# Three beams through focus: Bossung curves and the isofocal dose

A grating of period $p$ is imaged with coherent light of vacuum wavelength $\lambda$ at normal incidence. The premises are a scalar field, a thin mask, and an aberration-free lens of numerical aperture $\mathrm{NA}$ that passes every diffraction order inside its pupil with unchanged amplitude. The image forms in a medium of refractive index $n>\mathrm{NA}$. All lengths are at wafer scale, $z$ is the distance from best focus, and the time factor is $e^{-i\omega t}$, so a wave travelling towards $+z$ carries $e^{+ik_z z}$.

## Problem 1: Which beams form the image?

The mask transmits amplitude 1 in openings of width $w$, with $0<w<p$, and 0 between them. One opening is centred at $x=0$. Find the amplitudes of the orders, and the condition under which exactly three of them reach the wafer.

**Solution.** Write the mask transmission as a Fourier series $\sum_m a_m e^{2\pi i m x/p}$. Its coefficients are

$$a_m=\frac1p\int_{-w/2}^{w/2}e^{-2\pi i m x/p}\,dx=\frac{\sin(\pi m w/p)}{\pi m}\quad(m\neq0),\qquad a_0=\frac wp .$$

The opening is symmetric about $x=0$, so $a_{-1}=a_1$, with

$$a_1=\frac{\sin(\pi w/p)}{\pi}.$$

Both $a_0$ and $a_1$ are positive. Since $\sin y<y$ for $y>0$, also $a_1<a_0$.

Order $m$ has the transverse wavenumber $2\pi m/p$ and travels at an angle $\theta_m$ with $n\sin\theta_m=m\lambda/p$. It passes the pupil if $|m|\lambda/p\le\mathrm{NA}$. The orders $0$ and $\pm1$ pass, and all higher ones are blocked, when

$$\frac{\lambda}{p}\le\mathrm{NA}<\frac{2\lambda}{p}.$$

An open mask, $w=p$, would give $a_0=1$ and $a_1=0$. Intensities below are therefore in units of the open-field intensity.

## Problem 2: What does defocus do to the beams?

Find the phase $\varphi$ that builds up between the zero order and the first orders over a distance $z$ from best focus. Then find its small-angle form.

**Solution.** Each plane wave satisfies the Helmholtz equation, so its wavevector has length $2\pi n/\lambda$. The zero order has no transverse component and its axial wavenumber is $2\pi n/\lambda$. The two first orders share the axial wavenumber

$$k_{z1}=\sqrt{\left(\frac{2\pi n}{\lambda}\right)^2-\left(\frac{2\pi}{p}\right)^2}.$$

With $\sigma=\lambda/(np)$, which is the sine of the first-order angle, the phase difference is

$$\varphi=\kappa z,\qquad \kappa=\frac{2\pi n}{\lambda}\left(1-\sqrt{1-\sigma^2}\right).$$

Multiplying and dividing by $1+\sqrt{1-\sigma^2}$ gives an equivalent form:

$$\kappa=\frac{\pi\lambda}{np^2}\cdot\frac{2}{1+\sqrt{1-\sigma^2}} .$$

For $\sigma\to0$ the last factor tends to 1, which leaves the small-angle phase $\varphi\approx\pi\lambda z/(np^2)$. For every $\sigma$ between 0 and 1 the factor exceeds 1, so the small-angle form underestimates the phase.

## Problem 3: What is the image through focus?

Add the three beams and find the intensity $I(x,z)$.

**Solution.** The first orders combine into a cosine, since $e^{2\pi ix/p}+e^{-2\pi ix/p}=2\cos(2\pi x/p)$. Taking out the phase of the zero order leaves the field

$$U=a_0+2a_1\cos\!\left(\frac{2\pi x}{p}\right)e^{-i\varphi}.$$

Its squared modulus is

$$I(x,z)=a_0^2+4a_0a_1\cos\varphi\,\cos\!\left(\frac{2\pi x}{p}\right)+4a_1^2\cos^2\!\left(\frac{2\pi x}{p}\right).$$

The middle term comes from interference between the zero order and the first orders. It is the one term that depends on focus. The last term comes from the first orders alone and has period $p/2$. Because $\cos\varphi$ is even, the image is the same at $+z$ and $-z$. At $\varphi=\pi/2$ the middle term vanishes, and the whole image has period $p/2$.

From here on, $|\varphi|<\pi/2$.

## Problem 4: Where does the image ignore focus, and which dose prints there?

The resist is described by a threshold: it clears where the dose $E$, multiplied by $I$, reaches the open-field clearing dose $E_0$. The critical dimension CD is the width of the cleared space centred at $x=0$. Find the positions whose intensity is independent of focus, the dose that places the edges there, and the condition for these to be the only edges.

**Solution.** The focus-dependent term vanishes for all $z$ where $\cos(2\pi x/p)=0$. In the period around $x=0$ these points are $x=\pm p/4$, and there

$$I\!\left(\pm\frac p4,z\right)=a_0^2 .$$

An edge lies at these points if $E\,a_0^2=E_0$. This defines the isofocal dose:

$$E_\mathrm{iso}=\frac{E_0}{a_0^2}=E_0\left(\frac pw\right)^2,\qquad \mathrm{CD}_\mathrm{iso}=\frac p2 .$$

The opening $w$ sets the isofocal dose, but it does not enter the isofocal width.

To look for further edges at this dose, set $I=a_0^2$:

$$4a_1\cos\!\left(\frac{2\pi x}{p}\right)\left[a_0\cos\varphi+a_1\cos\!\left(\frac{2\pi x}{p}\right)\right]=0 .$$

The bracket has no zero if $a_0\cos\varphi>a_1$. The edges at $\pm p/4$ are therefore the only ones in the period as long as

$$|z|<z_\mathrm{max}=\frac1\kappa\arccos\frac{a_1}{a_0}.$$

Since $a_1<a_0$, this range is never empty.

## Problem 5: What is the CD at any other dose?

Let $q=\sqrt{E/E_\mathrm{iso}}$. Find CD as a function of $q$ and $\varphi$, and decide whether defocus widens or narrows the space.

**Solution.** Put $c=\cos(2\pi x/p)$. The edge condition $I=E_0/E=a_0^2/q^2$ becomes, after completing the square,

$$\left(2a_1c+a_0\cos\varphi\right)^2=a_0^2\left(\frac1{q^2}-\sin^2\varphi\right).$$

As a function of $c$, the intensity is a parabola that opens upwards. Suppose that the threshold lies between the intensities midway between the openings and at their centres:

$$I(p/2,z)<\frac{a_0^2}{q^2}<I(0,z).$$

Then $c=-1$ lies between the two roots and $c=+1$ lies above both. There is one cleared space per period, and its edge is the upper root:

$$c=\frac{a_0}{2a_1}\left[\sqrt{\frac1{q^2}-\sin^2\varphi}-\cos\varphi\right],\qquad \mathrm{CD}=\frac p\pi\arccos c .$$

The second formula follows because the edge sits at $x=\mathrm{CD}/2$, so $c=\cos(\pi\,\mathrm{CD}/p)$.

For the direction of the change, note that at fixed $c$ the intensity varies with $\cos\varphi$ at the rate $4a_0a_1c$.

- **Above the isofocal dose** ($q>1$), the threshold is below $a_0^2$. The edge then has $c<0$, and CD exceeds $p/2$. Defocus lowers $\cos\varphi$ and so raises the intensity at the old edge. The space widens.
- **Below the isofocal dose** ($q<1$), the edge has $c>0$, and CD is less than $p/2$. Defocus lowers the intensity at the old edge. The space narrows.

Plotted against $z$, with one curve per dose, these widths are the Bossung curves. They bend upwards at $z=0$ for high dose and downwards for low dose. Between them lies the flat isofocal line at $p/2$.

## Problem 6: How strongly do the curves bend, and how sensitive is the flat one to dose?

Expand CD for small defocus at fixed dose. Then find the response of CD to dose on the isofocal line.

**Solution.** To second order in $\varphi$,

$$\cos\varphi\approx1-\frac{\varphi^2}2,\qquad \sqrt{\frac1{q^2}-\sin^2\varphi}\approx\frac1q-\frac{q\varphi^2}2 .$$

The edge variable becomes

$$c\approx c_0+\frac{a_0}{4a_1}(1-q)\varphi^2,\qquad c_0=\frac{a_0}{2a_1}\left(\frac1q-1\right).$$

The derivative of $\arccos c$ is $-1/\sqrt{1-c^2}$. With $\varphi=\kappa z$ this gives

$$\mathrm{CD}(z)\approx\mathrm{CD}(0)+\frac{p}{4\pi}\,\frac{a_0}{a_1}\,\frac{q-1}{\sqrt{1-c_0^2}}\,\kappa^2z^2 .$$

The change is quadratic in $z$, and its coefficient changes sign at $q=1$.

For the dose response, differentiate $c$ with respect to $q$ at $q=1$, which gives $-a_0/(2a_1\cos\varphi)$. On the isofocal line $c=0$, so $d\,\mathrm{CD}/dc=-p/\pi$. Since $q^2$ is proportional to $E$, also $dq/d\ln E=1/2$. Together,

$$\left.\frac{d\,\mathrm{CD}}{d\ln E}\right|_{E_\mathrm{iso}}=\frac{p\,a_0}{4\pi a_1\cos\varphi}.$$

The isofocal width stays constant through focus, while its sensitivity to dose errors grows as $1/\cos\varphi$.

## Problem 7: A dry exposure

Light of wavelength 193 nm images a grating of 280 nm pitch. The model assumes an imaging medium of index 1, a numerical aperture of 0.85 and mask openings of 150 nm. Find the isofocal dose and the Bossung curves for 0.8, 1 and 1.2 times that dose, at defocus 0, ±40 nm and ±80 nm. What happens if the dose is instead chosen to print the opening at its own width?

**Solution.**

*Beams.* The first orders sit at $\lambda/p$ = 0.689 in the pupil and the second orders would sit at 1.38. The aperture lies between these values, so three beams form the image. Their amplitudes are $a_0$ = 0.536 and $a_1$ = 0.316.

*Phase.* The full expression gives $\kappa$ = 0.00897 rad/nm, which is 1.16 times the small-angle value. The Bossung curvature contains $\kappa^2$, so the small-angle phase would make it too small by a factor of 1.35. The full phase is therefore used here. It reaches 0.359 rad at 40 nm and 0.718 rad at 80 nm.

*Isofocal dose.* $E_\mathrm{iso}$ is 3.48 times the open-field clearing dose, and it prints a space of 140.0 nm. The edges at $\pm p/4$ remain the only ones up to $|z|$ = 105 nm, which covers the requested range.

*Dose to size.* Setting $\mathrm{CD}(0)=w$ requires $c_0=\cos(\pi w/p)$. The expression for $c_0$ in Problem 6 then gives

$$\frac{E}{E_\mathrm{iso}}=q^2=\left[1+\frac{2a_1}{a_0}\cos\frac{\pi w}{p}\right]^{-2},$$

which equals 1.33.

*Bossung curves.* The contour formula of Problem 5 gives these space widths. Its condition for a single cleared space holds for every entry.

| $E/E_\mathrm{iso}$ | CD at focus (nm) | CD at ±40 nm (nm) | CD at ±80 nm (nm) |
|---|---|---|---|
| 0.8 | 131.1 | 130.5 | 128.6 |
| 1 | 140.0 | 140.0 | 140.0 |
| 1.2 | 146.6 | 147.1 | 149.1 |
| 1.33 | 150.0 | 150.8 | 154.2 |

The lowest dose gives a curve that bends down, and the two highest doses give curves that bend up.

Only the isofocal curve stays flat when the change $\mathrm{CD}(z)-\mathrm{CD}(0)$ is plotted against defocus, here for the four doses of the table at a pitch of 280 nm and an opening of 150 nm. The dose to size gives the strongest bend, and the curve for the lowest dose falls below zero. Negative defocus gives the same changes, since the image is even in $z$.

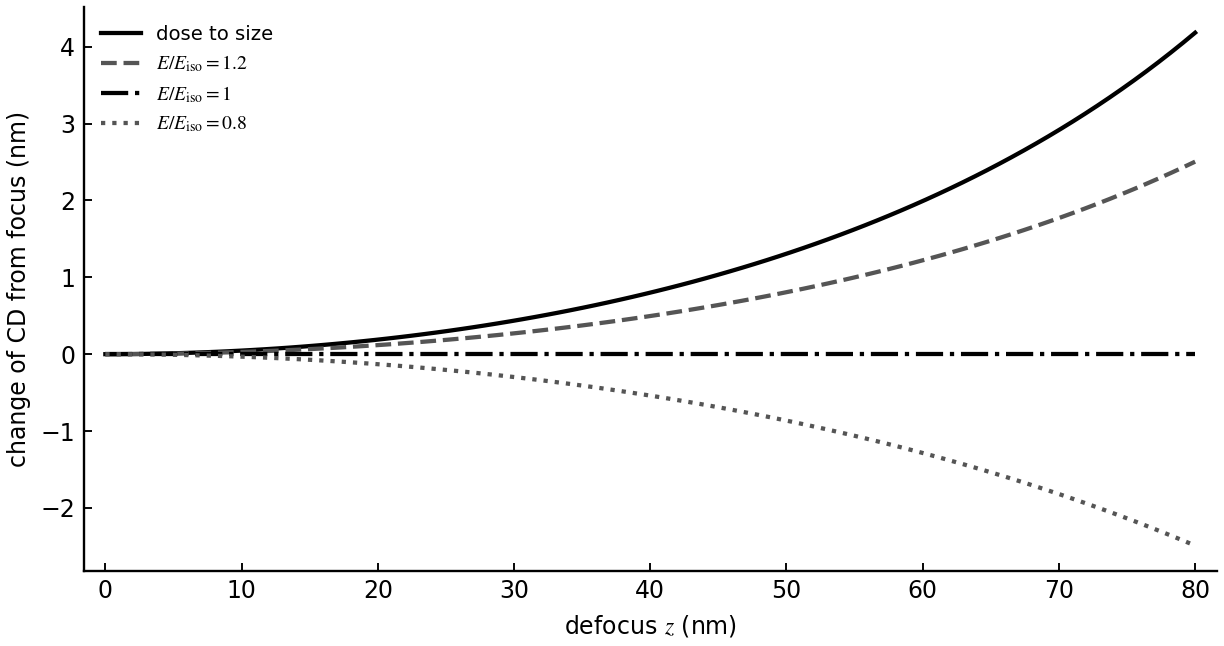

*Check of the quadratic law.* At 1.2 times the isofocal dose, the expansion predicts a widening of 0.46 nm at 40 nm defocus, against 0.50 nm from the contour formula. At 80 nm the two values are 1.9 nm and 2.5 nm, so the higher orders in $z$ add to the widening.

*Dose errors.* On the isofocal line, to first order, a dose error of 1 percent shifts CD by 0.38 nm at focus and by 0.50 nm at 80 nm defocus.

*Choice of dose.* Printing the opening at its own width costs 4.2 nm of CD change between focus and 80 nm defocus. The isofocal dose removes this change, but the printed space is then narrower than the mask opening by 10.0 nm. The two aims coincide for $w=p/2$: then $\cos(\pi w/p)=0$, the dose to size equals $E_\mathrm{iso}=4E_0$, and the space prints at the width of its opening throughout the focus range $|z|<z_\mathrm{max}$ of that mask.